# Body-effect limit of the written high level

## Result and conventions

An n-channel access device joins a bitline at $V_{DD}>0$ to a storage node that starts at 0 V. Potentials are referred to ground. The wordline is at $V_G$ and the p-type body at $-V_{BB}$, with $V_{BB}\ge 0$.

- $V_T$: threshold for a source at 0 V and the body at $-V_{BB}$; $V_G\ge V_T$.
- $\phi_F>0$: Fermi potential of the body; $p=2\phi_F+V_{BB}$.
- $N$, $\varepsilon$: acceptor density and permittivity of the body; $q$: elementary charge.
- $C_{ox}$: oxide capacitance per area.
- $g=\sqrt{2qN\varepsilon}/C_{ox}$: body coefficient, in $\mathrm{V}^{1/2}$.

Cut-off means that the inversion charge at the node end of the channel is zero. It occurs at

$$V_{SN}=u^2-p,\qquad u=-\frac g2+\sqrt{\frac{g^2}{4}+V_G-V_T+g\sqrt p+p}.$$

The written high level, with the wordline still on, is

$$V_H=\min(V_{SN},V_{DD}).$$

## Route 1: channel charge and charging current

The wordline is held at $V_G$. The method finds the current into the node and the level at which it vanishes.

**Depletion charge.** Let the depletion depth be $W$. The field at depth $x$ is $qN(W-x)/\varepsilon$, so the surface potential relative to the body is

$$\psi=\int_0^W\frac{qN(W-x)}{\varepsilon}\,dx=\frac{qNW^2}{2\varepsilon}.$$

The magnitude of the depletion charge per area is therefore

$$Q_d=qNW=\sqrt{2qN\varepsilon\,\psi}=gC_{ox}\sqrt\psi .$$

**Inversion charge.** Where the channel potential is $V$, strong inversion sets $\psi=p+V$. With flat-band voltage $V_{FB}$ and inversion charge magnitude $Q_i$, the voltage from gate to body is

$$V_G+V_{BB}=V_{FB}+p+V+g\sqrt{p+V}+\frac{Q_i}{C_{ox}}.$$

At $V=0$, $Q_i=0$ and $V_G=V_T$ this reads

$$V_T+V_{BB}=V_{FB}+p+g\sqrt p .$$

Subtract, and write $f=Q_i/C_{ox}$:

$$f(V)=V_G-V_T-V-g\left(\sqrt{p+V}-\sqrt p\right).$$

**Zero of the charge.** Put $w=\sqrt{p+V}$. Then $f=0$ becomes

$$w^2+gw-\left(V_G-V_T+g\sqrt p+p\right)=0 .$$

The product of the roots is negative, and $w>0$ selects the positive root $w=u$. Hence $f$ vanishes at $V=u^2-p=V_{SN}$. The factored form

$$f=(u-w)(u+w+g)$$

shows that $f>0$ below $V_{SN}$ and $f<0$ above it. A negative $f$ stands for a pinched-off channel, whose inversion charge is set to zero.

**Current.** Let the channel have length $L$, width $Z$ and constant mobility $\mu$. Drift gives $I\,dx=\mu ZC_{ox}f\,dV'$ along the channel. Integrate from the node at $V$ to the bitline, with the length of any pinched-off part set to zero:

$$I(V)=\frac{\mu ZC_{ox}}{L}\int_V^{V_{DD}}\max\left(f(V'),0\right)dV'.$$

**Final level.** The storage capacitance $C_S$ charges according to

$$C_S\frac{dV}{dt}=I(V),\qquad V(0)=0 .$$

Let $V_m=\min(V_{SN},V_{DD})$.

- For $V<V_m$ the integrand is positive between $V$ and $V_m$, so $I>0$ and the node rises.
- At $V=V_m$ the current is zero: either the interval has no length, or the integrand vanishes throughout it.

Since $I$ has a bounded slope on $0\le V\le V_m$, the solution cannot cross the constant solution $V=V_m$. It rises, is bounded, and must tend to a zero of $I$. The first such zero is $V_m$, so

$$V_H=\min(V_{SN},V_{DD}).$$

## Route 2: slow wordline ramp and capacitive divider

The wordline voltage $v$ now rises slowly from $V_T$ to $V_G$. The method follows increments of charge and needs neither the value of the flat-band voltage nor a current law.

**Start.** At $v=V_T$ the node is at $V=0$ and its end of the channel is at cut-off, by the definition of $V_T$.

**One step.** Raise the wordline by $dv$ while $V<V_{DD}$. Inversion charge appears at the node end and the device conducts. The node rises by $dV$ until that charge is zero again. At cut-off the surface potential relative to the body is $\psi=p+V$, so $d\psi=dV$.

The gate charge per area has grown by $C_{ox}(dv-dV)$. With a fixed flat-band voltage and no inversion charge before or after the step, newly exposed acceptors balance it:

$$C_{ox}(dv-dV)=C_d\,dV .$$

**Depletion capacitance.** Widening the depletion layer by $dW$ exposes the charge $qN\,dW$ at depth $W$. This raises $\psi$ by $qNW\,dW/\varepsilon$. Thus

$$C_d=\frac{qN\,dW}{d\psi}=\frac{\varepsilon}{W}.$$

Integrating $d\psi=qNW\,dW/\varepsilon$ from $W=0$ gives $W=\sqrt{2\varepsilon\psi/(qN)}$, and so

$$\frac{C_d}{C_{ox}}=\frac{1}{C_{ox}}\sqrt{\frac{qN\varepsilon}{2\psi}}=\frac{g}{2\sqrt{p+V}} .$$

**Differential equation.** The node follows the wordline with the slope of a capacitive divider:

$$\frac{dV}{dv}=\frac{1}{1+\dfrac{g}{2\sqrt{p+V}}} .$$

With $w=\sqrt{p+V}$ and $dV=2w\,dw$,

$$(2w+g)\,dw=dv\quad\Longrightarrow\quad d\left[\left(w+\frac g2\right)^2\right]=dv .$$

**Integration.** The ramp starts at $w=\sqrt p$. If the node stays below $V_{DD}$ up to $v=V_G$, then

$$\left(w+\frac g2\right)^2=\left(\sqrt p+\frac g2\right)^2+V_G-V_T .$$

Expand the square on the right and take the positive root:

$$w=-\frac g2+\sqrt{\frac{g^2}{4}+V_G-V_T+g\sqrt p+p}=u .$$

The node ends at $V=u^2-p=V_{SN}$.

**Bitline limit.** The slope $dV/dv$ is positive. If $V_{SN}>V_{DD}$, the node therefore reaches $V_{DD}$ before the ramp ends. No voltage then remains between bitline and node, the current is zero, and the node stays at $V_{DD}$ for the rest of the ramp. Both cases together give

$$V_H=\min(V_{SN},V_{DD}).$$

## What each route assumes

**Both routes**

- One-dimensional electrostatics normal to the surface, uniform doping and a fully depleted layer with a sharp edge.
- A surface potential of $2\phi_F+V+V_{BB}$ relative to the body at the onset of inversion and beyond it.
- A fixed flat-band voltage, whose value $V_T$ absorbs.
- No subthreshold current and no leakage at the node.
- No capacitive coupling from wordline to node, and a bitline held at $V_{DD}$.

**Route 1 alone**

- A constant wordline voltage during the write, and enough time for the node to approach its limit.
- Drift current with constant mobility, and a pinched-off part of zero length. The factor $\mu ZC_{ox}/L$ sets the speed and drops out of the final level.

**Route 2 alone**

- A ramp slow enough for the node to settle at every step.
- A known starting point: cut-off at $v=V_T$ with the node at 0 V.
- Conduction whenever the node end is inverted and the node lies below the bitline. No mobility or channel length enters.

## Numbers for a boosted cell

The cell has $V_{DD}$ = 1.1 V and $V_G$ = 2.8 V. The assumed model parameters are $2\phi_F$ = 0.9 V, $V_{BB}$ = 0.5 V, $V_T$ = 0.9 V and $g^2$ = 0.16 V. The results below belong to this model.

Here $p$ = 1.40 V and $u^2$ = 3.07 V, so $V_{SN}$ = 1.67 V. This exceeds $V_{DD}$, and the cell stores the full 1.1 V.

From $f(V_{SN})=0$, the body effect lowers the cut-off level below $V_G-V_T$ by

$$V_G-V_T-V_{SN}=g\left(u-\sqrt p\right),$$

which is 0.228 V here.

A full high level requires $f(V_{DD})\ge 0$, that is

$$V_G\ge V_{DD}+V_T+g\left(\sqrt{p+V_{DD}}-\sqrt p\right).$$

The right-hand side is 2.16 V. The boosted wordline clears it by 0.641 V.

| Wordline (V) | Cut-off level $V_{SN}$ (V) | Stored level $V_H$ (V) |
|---|---|---|
| 1.1 (no boost) | 0.172 | 0.172 |
| 2.16 (least full write) | 1.1 | 1.1 |
| 2.8 (boosted) | 1.67 | 1.1 |

Without boost the access device sets the stored level; with the boost the bitline sets it.

The stored level rises with the cut-off level until the wordline reaches 2.16 V and stays at $V_{DD}$ from there on, while the cut-off level falls further and further below $V_G-V_T$. The three levels are plotted against $V_G$, with $V_{DD}$ = 1.1 V, $2\phi_F$ = 0.9 V, $V_{BB}$ = 0.5 V, $V_T$ = 0.9 V and $g^2$ = 0.16 V held fixed.

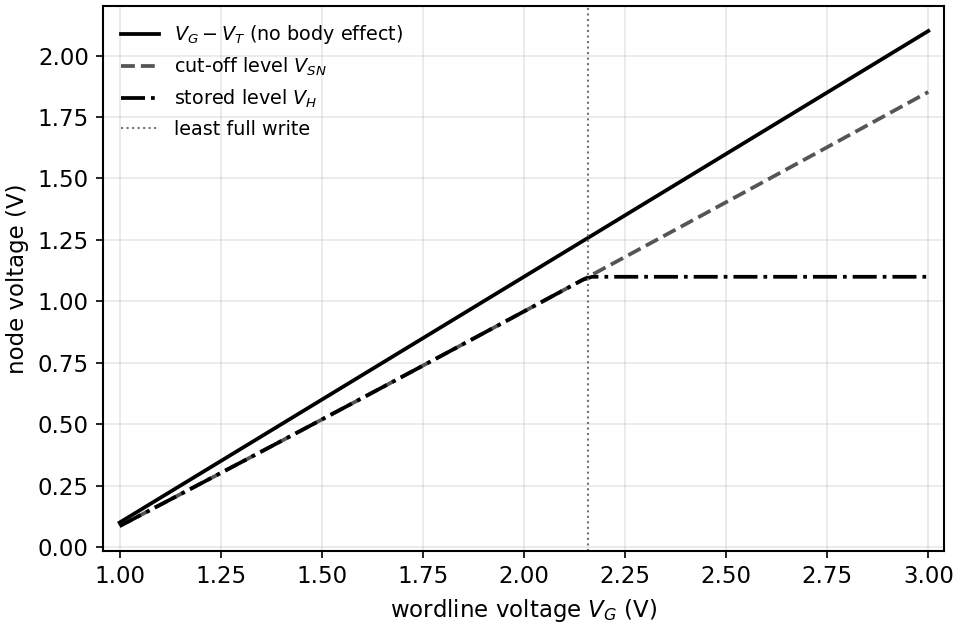

